\section*{Exit time of a uni-travelling-carrier absorber: response to five changes}

In a uni-travelling-carrier photodiode, light is absorbed in an undepleted p-type layer, and the photoelectrons diffuse to an exit face where a collector removes them. We start from a model of a p-type InGaAs absorber of thickness $W=400$~nm and ask how the mean exit time and the bandwidth respond when we change the thickness, the diffusivity, the exit velocity, the generation profile or the slope of the band edge, one at a time.

\subsection*{Model}

The absorber occupies $0\le x\le W$, and $\xi=x/W$. Light travels along the waveguide, parallel to the layer; transport is one-dimensional across it. We assume that injection is low and that the majority holes keep the layer neutral, and we omit from the model the field that drives the hole current. The electrons are nondegenerate, do not recombine, and drift and diffuse with constant diffusivity $D$. Their excess density $n$ and particle flux $J$ obey
\begin{equation}
\frac{\partial n}{\partial t}+\frac{\partial J}{\partial x}=G(t)\,g(\xi),\qquad J=un-D\frac{\partial n}{\partial x}.
\label{eq:transport}
\end{equation}
Here $G$ is the mean generation rate per volume, $g$ is a profile of mean 1, and $u$ is a constant drift velocity toward the exit, measured by $P=uW/D$. The back face blocks electrons and the exit face passes them with velocity $v_x$:
\begin{equation}
J(0)=0,\qquad J(W)=v_x\,n(W).
\label{eq:faces}
\end{equation}
The output is $J(W)$; collector transit and the external circuit lie outside the model.

The reference absorber has $g=1$, $u=0$ and the assumed values $D=100$~cm$^2$/s and $v_x=200$~nm/ps. All numerical results belong to this model, not to the material.

\subsection*{Reference exit time and bandwidth}

If a fraction $S(t)$ of the electrons from a short pulse remains after time $t$, the mean exit time is $\tau=\int_0^\infty S\,dt$. Steady light is a succession of such pulses and therefore stores $GW\tau$ electrons per area. The steady flux is $J=GW\int_0^\xi g\,d\xi'$, and integrating the flux law back from the exit gives
\begin{equation}
n(x)=\frac{GW}{v_x}e^{-P(W-x)/W}+\frac1D\int_x^W J(x')\,e^{-P(x'-x)/W}dx',\qquad
\tau=\frac{1}{GW}\int_0^W n\,dx.
\label{eq:stored}
\end{equation}
In the reference case $J=Gx$, so $n=GW/v_x+G(W^2-x^2)/(2D)$ and
\begin{equation}
\tau_0=\tau_D+\tau_x,\qquad \tau_D=\frac{W^2}{3D},\qquad \tau_x=\frac{W}{v_x}.
\label{eq:tau}
\end{equation}
The diffusion term counts the electrons that form the density gradient; the exit term counts the uniform pedestal that drives the flux through the exit. We find $\tau_D=5.33$~ps, $\tau_x=2$~ps and $\tau_0=7.33$~ps. The diffusion share $s=\tau_D/\tau_0=0.727$ sets the sensitivities:
\begin{equation}
\frac{\partial\ln\tau_0}{\partial\ln W}=1+s,\qquad
\frac{\partial\ln\tau_0}{\partial\ln D}=-s,\qquad
\frac{\partial\ln\tau_0}{\partial\ln v_x}=-(1-s).
\label{eq:slopes}
\end{equation}

For modulation $G\propto e^{i\omega t}$, put $z^2=i\omega W^2/D$ and $j(\xi)=J/(GW)$. Eliminating $n$ from Eqs.~\eqref{eq:transport} and \eqref{eq:faces} gives, with primes for $d/d\xi$,
\begin{equation}
j''-Pj'-z^2j=g'-Pg,\qquad j(0)=0,\qquad j'(1)+i\omega\tau_x\,j(1)=g(1).
\label{eq:flux}
\end{equation}
The frequency response is $H=j(1)$. The reference solution is $j=H_0\sinh(z\xi)/\sinh z$, with
\begin{equation}
\frac{1}{H_0}=z\coth z+i\omega\tau_x=1+i\omega\tau_0+\frac{(\omega\tau_D)^2}{5}+O(\omega^3).
\label{eq:H0}
\end{equation}
Truncation after the linear term leaves a single pole and the bandwidth estimate $f_\tau=1/(2\pi\tau)$, here 21.7~GHz. We define the bandwidth $f_{3\mathrm{dB}}$ by $|H|^2=1/2$ with the full response; solving numerically gives 20.0~GHz, or 0.92 times the estimate. Below, the speed-up of a change means $\tau_0/\tau$, which is the factor by which $f_\tau$ rises.

\subsection*{1. Halve the thickness}

\paragraph{Reasoning.} The diffusion term falls fourfold and the exit term twofold, so the speed-up lies between 2 and 4. The slope in Eq.~\eqref{eq:slopes} suggests $2^{1+s}=3.31$.

\paragraph{Calculation.} Equation~\eqref{eq:tau} gives $\tau/\tau_0=s/4+(1-s)/2$, a speed-up of 3.14. The slope overestimates it because the diffusion share falls as the layer thins.

The price is responsivity, which at fixed wavelength is proportional to the absorbed fraction $1-e^{-A}$ when every electron is collected. Assume an optical depth along the waveguide of $A=2$, proportional to $W$ at fixed detector length. Halving $W$ then lowers the absorbed fraction from 0.865 to 0.632.

\subsection*{2. Double the diffusivity}

\paragraph{Reasoning.} Half the gradient now carries the same flux, while the pedestal is unchanged. The time falls, by less than a factor of 2; the slope suggests a speed-up of $2^s=1.66$.

\paragraph{Calculation.} Equation~\eqref{eq:tau} gives $\tau/\tau_0=1-s/2$, a speed-up of 1.57.

\subsection*{3. Double the exit velocity}

\paragraph{Reasoning.} The pedestal halves and the gradient is unchanged. Since $s>1/2$, this gains less than doubling $D$; the slope suggests $2^{1-s}=1.21$.

\paragraph{Calculation.} Now $\tau/\tau_0=(1+s)/2$, a speed-up of 1.16. Even $v_x\to\infty$ leaves $\tau_D$, which caps the speed-up at $1/s=1.38$. Changes 2 and 3 trade places in rank when $\tau_x>\tau_D$, that is, for $W<3D/v_x=150$~nm.

\subsection*{4. Shift the generation toward the exit}

Let the optical mode produce the tilted profile $g=1+b(2\xi-1)$, with $|b|\le1$ and the same total generation. We take $b=1$.

\paragraph{Reasoning.} The exit flux is unchanged, so the pedestal is too. The interior flux, $J=GW\xi\,[1-b(1-\xi)]$, is reduced by the fraction $b(1-\xi)$. Flux near the exit counts most, because its gradient raises the density everywhere behind it, and there the reduction is smallest. The diffusion term should thus fall by a fraction smaller than $b/2$.

\paragraph{Calculation.} Exchanging the integrations in Eq.~\eqref{eq:stored} at $P=0$ gives
\begin{equation}
\tau=\tau_x+\frac{1}{GWD}\int_0^W xJ\,dx=\tau_x+\tau_D\left(1-\frac b4\right),
\label{eq:taub}
\end{equation}
a speed-up of 1.22. A tilt toward the back face, $b<0$, lengthens the time.

In Eq.~\eqref{eq:flux} the right side becomes $2b$. We add to $H_b\sinh(z\xi)/\sinh z$ the particular solution $(2b/z^2)[\cosh(z\xi-z/2)/\cosh(z/2)-1]$, which vanishes at both faces. The exit condition then gives
\begin{equation}
H_b=H_0\left[1+b\left(1-\frac2z\tanh\frac z2\right)\right].
\label{eq:Hb}
\end{equation}

\subsection*{5. Slope the conduction-band edge}

Let the band edge fall linearly by $\Delta E$ toward the exit, with $D$ and $v_x$ fixed and $g=1$. The Einstein relation gives $P=\Delta E/(k_BT)$. We take $P=1$, a drop of 25.9~meV at $T=300$~K.

\paragraph{Reasoning.} In Eq.~\eqref{eq:stored}, each contribution to the density is now damped by $e^{-Pd/W}$ at a distance $d$ behind its origin, so both terms shrink. Weighted by the reference contributions, the mean of $d$ is $W/2$ for the exit term and $3W/8$ for the diffusion term. Replacing $d$ by its overall mean suggests a speed-up of $\exp[P(1/2-s/8)]=1.51$.

\paragraph{Calculation.} Integrating Eq.~\eqref{eq:stored} with $J=Gx$ gives
\begin{equation}
\tau=\frac{W^2}{D}\left[\frac{1}{2P}-\frac{1-(1+P)e^{-P}}{P^3}\right]+\frac{W}{v_x}\,\frac{1-e^{-P}}{P},
\label{eq:tauP}
\end{equation}
a speed-up of 1.46. The estimate is higher because the mean of an exponential exceeds the exponential of the mean.

Equation~\eqref{eq:flux} now has the particular solution $P/z^2$ and the homogeneous solutions $e^{(P/2\pm k)\xi}$, where $k^2=z^2+P^2/4$. The two boundary conditions give
\begin{equation}
H_P=\frac{1+(P/z^2)\left(P/2+k\coth k-k\,e^{P/2}/\sinh k\right)}{P/2+k\coth k+i\omega\tau_x}.
\label{eq:HP}
\end{equation}

\subsection*{Does the bandwidth follow the exit time?}

The table compares the speed-up with the bandwidth gain, the ratio of $f_{3\mathrm{dB}}$ to its reference value, found from Eqs.~\eqref{eq:H0}, \eqref{eq:Hb} and \eqref{eq:HP}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $\tau$ (ps) & $f_\tau$ (GHz) & $f_{3\mathrm{dB}}$ (GHz) & Speed-up & Bandwidth gain\\
\hline
Reference & 7.33 & 21.7 & 20.0 & 1 & 1\\
1. Half $W$ & 2.33 & 68.2 & 64.7 & 3.14 & 3.23\\
2. Double $D$ & 4.67 & 34.1 & 32.3 & 1.57 & 1.62\\
3. Double $v_x$ & 6.33 & 25.1 & 22.6 & 1.16 & 1.13\\
4. Tilted generation & 6 & 26.5 & 22.2 & 1.22 & 1.11\\
5. Sloped band edge & 5.04 & 31.6 & 30.0 & 1.46 & 1.50\\
\hline
\end{tabular}
\end{center}

In every row $f_\tau$ lies above $f_{3\mathrm{dB}}$, and the exit time predicts the sign of each change. For changes 1, 2, 3 and 5 the bandwidth gain departs from the speed-up by at most 3.1\,\%. For change 4 the bandwidth rises by 11\,\%, about half the predicted 22\,\%. The tilt alters the source and leaves the decay rates of Eq.~\eqref{eq:transport} unchanged, so it does not act as the shift of a single pole.

The response with tilted generation reaches half power only a little beyond the reference, but then falls more slowly and overtakes those of changes 2, 3 and 5. The figure plots $|H|^2$ against $f=\omega/2\pi$ for the reference absorber ($W=400$~nm, $D=100$~cm$^2$/s, $v_x=200$~nm/ps) and for each change alone, with $b=1$ for the tilt and $P=1$ for the sloped band edge. Each curve crosses the line $|H|^2=1/2$ at its tabulated $f_{3\mathrm{dB}}$.

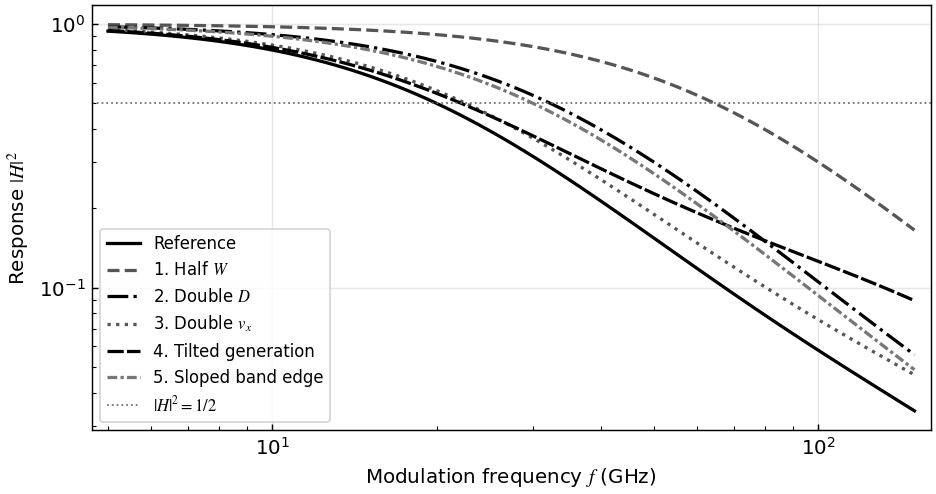

Of the five changes, halving the thickness gains the most bandwidth, at the cost of absorbed light. Of the four that keep the thickness and the total generation, doubling the diffusivity gains the most, followed by the sloped band edge.